## Question

A step on Ge(111) is etched by chlorine at constant temperature and constant chlorine supply. Atoms leave the step edge row by row. Kink pairs nucleate on the edge, the two kinks of a pair run apart, and kinks that meet annihilate. Derive the mean retreat speed of a long step and evaluate it for a model step.

## Premises and conventions

1. The coordinate along the step is $s$. The step is closed into a ring of length $L$, and $L\to\infty$ is taken at the end. The number of rows removed at $s$ is an integer $h(s,t)$, periodic in $s$. One row has depth $b$, so the local retreat is $b\,h$. Retreat counts as positive.
2. Kink pairs nucleate independently at rate $J$ per length and time, everywhere on the edge, including on freshly exposed rows. $J$ counts pairs, not single kinks.
3. Nucleation raises $h$ by one at a point. The right-hand end of the new gap is an R kink, which moves towards larger $s$ at speed $c$. The left-hand end is an L kink, which moves towards smaller $s$ at speed $c$. Thus $c$ is the speed of each kink relative to the crystal, and the two separate at $2c$.
4. An R kink and an L kink that meet annihilate. There is no redeposition and no other source or sink of kinks.
5. Kinks are points, and $J$, $c$ and $b$ are constants.

## Part (a): Retreat speed from the number of kinks

Across an R kink, $h$ falls by one in the direction of increasing $s$. Across an L kink it rises by one. Since $h$ is periodic, the rises and falls around the ring cancel, so there are equally many kinks of each kind. Call this number $n$.

The retreat averaged along the step is
$$H(t)=\frac{b}{L}\int_0^L h(s,t)\,ds .$$

During $dt$ each kink moves by $c\,dt$ and raises $h$ by one over that length. Nucleation starts with a gap of zero length, and annihilation joins two gaps whose separation has shrunk to zero. Neither event makes $H$ jump. Adding the contributions of $2n$ kinks gives
$$\frac{dH}{dt}=\frac{2bc\,n}{L}. \tag{1}$$

The task is now to find the mean of $n$.

## Part (b): Stationary distribution of the kinks

Let $w_n(X;Y)$ be the probability density for R kinks at $X=(x_1,\dots,x_n)$ and L kinks at $Y=(y_1,\dots,y_n)$. It is symmetric within each set. Because relabelling kinks of one kind gives the same configuration, the normalisation is
$$\sum_{n=0}^{\infty}\frac{1}{(n!)^2}\int w_n\,d^nx\,d^ny=1 .$$

**Balance at separated positions.** Four processes change $w_n$: drift of the R kinks, drift of the L kinks, loss by nucleation at total rate $JL$, and gain when a pair in a configuration with $n+1$ kinks of each kind annihilates. An approaching pair meets within $dt$ if its separation is below $2c\,dt$. The gain is therefore $2c$ times the density at contact, integrated over the meeting point $z$. In a stationary state
$$0=-c\sum_{i=1}^n\frac{\partial w_n}{\partial x_i}+c\sum_{i=1}^n\frac{\partial w_n}{\partial y_i}-JL\,w_n+2c\int_0^L w_{n+1}(X,z^-;Y,z^+)\,dz . \tag{2}$$

Here $z^-$ and $z^+$ mean that the R kink lies just before the L kink, so that they approach.

**Balance for newborn pairs.** A departing pair with separation below $2c\,dt$ was born during the last $dt$. Equating the probability of finding such a pair near $z$ to the probability of its birth gives
$$2c\,w_{n+1}(X,z^+;Y,z^-)=J\,w_n(X;Y). \tag{3}$$

**Solution.** Try densities that do not depend on position:
$$w_n=C\rho^{2n}. \tag{4}$$

The drift terms in (2) vanish. The remaining terms give
$$2cL\,C\rho^{2n+2}=JL\,C\rho^{2n},$$
and (3) gives $2c\,C\rho^{2n+2}=J\,C\rho^{2n}$. Both conditions are satisfied for every $n$ by
$$2c\rho^2=J,\qquad \rho=\sqrt{\frac{J}{2c}} . \tag{5}$$

Equation (4) is thus a stationary distribution of the stated process. The absence of correlations between kink positions at fixed $n$ has been derived from the balance equations and was not put in as a premise.

## Part (c): Why this distribution gives the long-time average

Suppose that no nucleation occurs during $T=L/(2c)$. The distance from any R kink forward to any L kink is at most $L$ and closes at speed $2c$. An R kink that survived for the time $T$ would have passed the position of every L kink, so all L kinks would have to be gone. This contradicts the equal numbers of R and L kinks. Hence the ring is free of kinks after $T$.

The probability of no nucleation during $T$ is
$$q=\exp\!\left(-\frac{JL^2}{2c}\right)>0,$$
whatever the initial configuration. The kink-free state is therefore reached after a waiting time of finite mean, at most $T/q$.

Each nucleation on a kink-free ring starts a new cycle, and the cycles are statistically identical apart from a shift along $s$. The probability that a cycle outlasts many intervals $T$ falls at least geometrically, apart from the final wait for a nucleation, which is exponentially distributed. Within a cycle $n$ cannot exceed the number of nucleations. The mean cycle time and the mean of $\int n\,dt$ over a cycle are consequently finite.

By the renewal-reward theorem, the long-time average of $n$ is the ratio of these two means, for every initial configuration. Starting from the stationary distribution, the expected value of $n$ is constant in time, so this ratio equals the stationary mean $\langle n\rangle$.

## Part (d): Mean number of kinks and speed on a ring

Integrating (4) over all positions gives a factor $L^{2n}$. With $a=\rho L$, the probability of $n$ kinks of each kind is
$$p_n=\frac{1}{I_0(2a)}\frac{a^{2n}}{(n!)^2},\qquad I_0(2a)=\sum_{n=0}^{\infty}\frac{a^{2n}}{(n!)^2}, \tag{6}$$
where $I_0$ and $I_1$ are modified Bessel functions of the first kind.

Differentiating the series brings down a factor $2n/a$. Since $I_0'=I_1$,
$$\sum_{n=0}^{\infty}n\frac{a^{2n}}{(n!)^2}=\frac a2\frac{d}{da}I_0(2a)=a\,I_1(2a).$$

Therefore
$$\langle n\rangle=\rho L\,\frac{I_1(2\rho L)}{I_0(2\rho L)} .$$

Insert this into (1) and use $2c\rho=\sqrt{2Jc}$ from (5). The mean retreat speed on a ring of length $L$ is
$$v_L=b\sqrt{2Jc}\;\frac{I_1(2\rho L)}{I_0(2\rho L)} . \tag{7}$$

## Part (e): The long step

For large $x$, the standard asymptotic expansions are
$$I_0(x)=\frac{e^x}{\sqrt{2\pi x}}\left(1+\frac{1}{8x}+\dots\right),\qquad I_1(x)=\frac{e^x}{\sqrt{2\pi x}}\left(1-\frac{3}{8x}+\dots\right).$$

Their ratio is $1-1/(2x)+O(x^{-2})$. With $x=2\rho L$,
$$v_L=b\sqrt{2Jc}\left[1-\frac{1}{4\rho L}+O\!\left(\frac{1}{(\rho L)^2}\right)\right].$$

As $\rho L\to\infty$ the bracket tends to one, and
$$\boxed{\,v=b\sqrt{2Jc}\,} \tag{8}$$

In this limit $\rho$ is the density of R kinks and also that of L kinks. The mean distance between neighbouring kinks of either kind is
$$\ell=\frac{1}{2\rho}=\sqrt{\frac{c}{2J}} . \tag{9}$$

## Part (f): Checks

**Dimensions.** $J$ has dimension 1/(length × time) and $c$ has dimension length/time. Their product has dimension 1/time², so $b\sqrt{2Jc}$ is a speed.

**Short ring.** For $x\to0$, $I_1(x)/I_0(x)\to x/2$. Equation (7) then becomes
$$v_L\to b\sqrt{2Jc}\,\rho L=bJL .$$
This is the speed at which each nucleus removes one complete row before the next nucleus appears.

**Counting pairs.** At fixed $n$ the stationary positions are independent and uniform. There are $n^2$ combinations of an R kink with an L kink, and each combination meets at rate $2c/L$. The mean annihilation rate is thus $2cn^2/L$. Equal probability flow between $n$ and $n+1$ requires
$$JL\,p_n=\frac{2c(n+1)^2}{L}\,p_{n+1},$$
or $p_{n+1}/p_n=(\rho L)^2/(n+1)^2$, in agreement with (6).

**Temperature dependence.** Let $J\propto e^{-E_J/k_BT}$ and $c\propto e^{-E_c/k_BT}$, where $T$ now denotes temperature, with prefactors and $b$ independent of temperature. Taking the logarithm of (8) and differentiating gives
$$k_BT^2\frac{d\ln v}{dT}=\frac{E_J+E_c}{2}.$$
The apparent activation energy is the mean of the nucleation and kink-motion energies.

## Part (g): Numerical illustration

Consider a model step on Ge(111) under a steady chlorine supply. The three kinetic and geometric parameters are assumed, so the results belong to this model.

| Quantity | Value |
|---|---|
| assumed row depth $b$ | 0.35 nm |
| assumed pair nucleation rate $J$ | 0.005 nm⁻¹ s⁻¹ |
| assumed speed of each kink $c$ | 80 nm/s |
| given ring length $L$ | 10000 nm |
| given retreat distance $D$ | 50 nm |

Equation (8) gives the long-step speed $v=b\sqrt{2Jc}=$ 0.313 nm/s.

From (9), the mean distance between neighbouring kinks is $\ell=$ 89.4 nm.

For the given ring, $\rho L=$ 55.9. Equation (7) gives $v_L=$ 0.3116 nm/s, which lies 0.45 % below the long-step value.

The retreat speed follows $bJL$ on short rings and levels off at the long-step value on long ones; the two limits cross at $L=1/\rho=$ 179 nm. Plotted is $v_L$ from (7) against the ring length, with $b=$ 0.35 nm, $J=$ 0.005 nm⁻¹ s⁻¹ and $c=$ 80 nm/s held fixed.

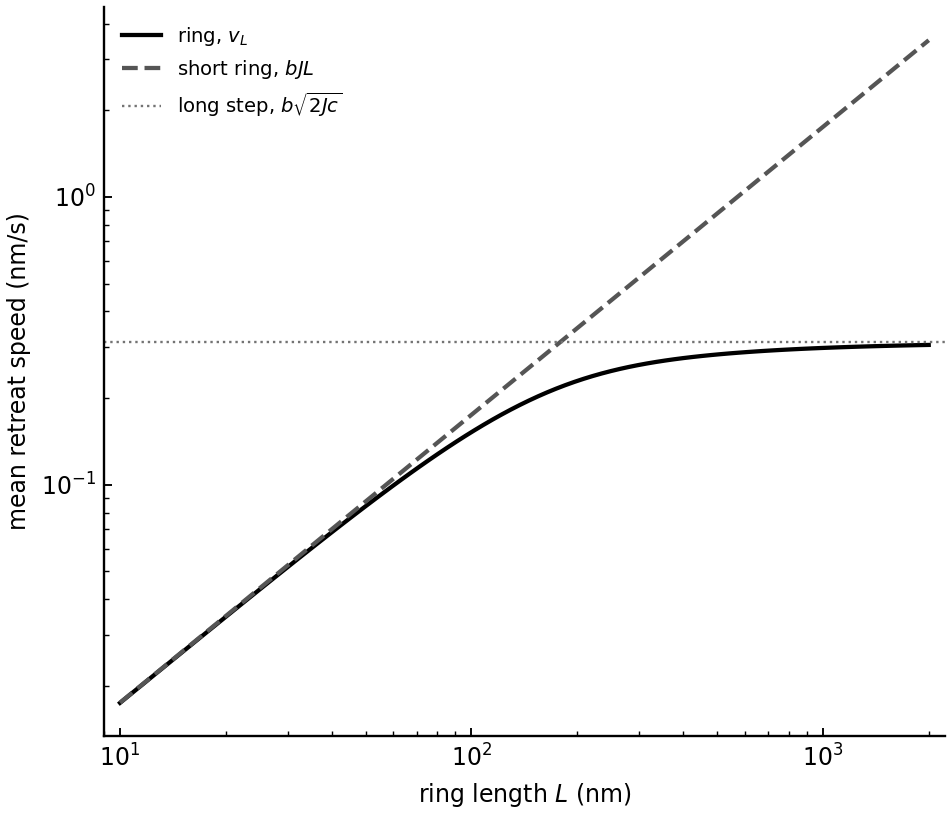

At the long-step speed, the time for the given retreat is $D/v=$ 160 s.

**Answer:** the long model step retreats at $v=b\sqrt{2Jc}=$ 0.313 nm/s.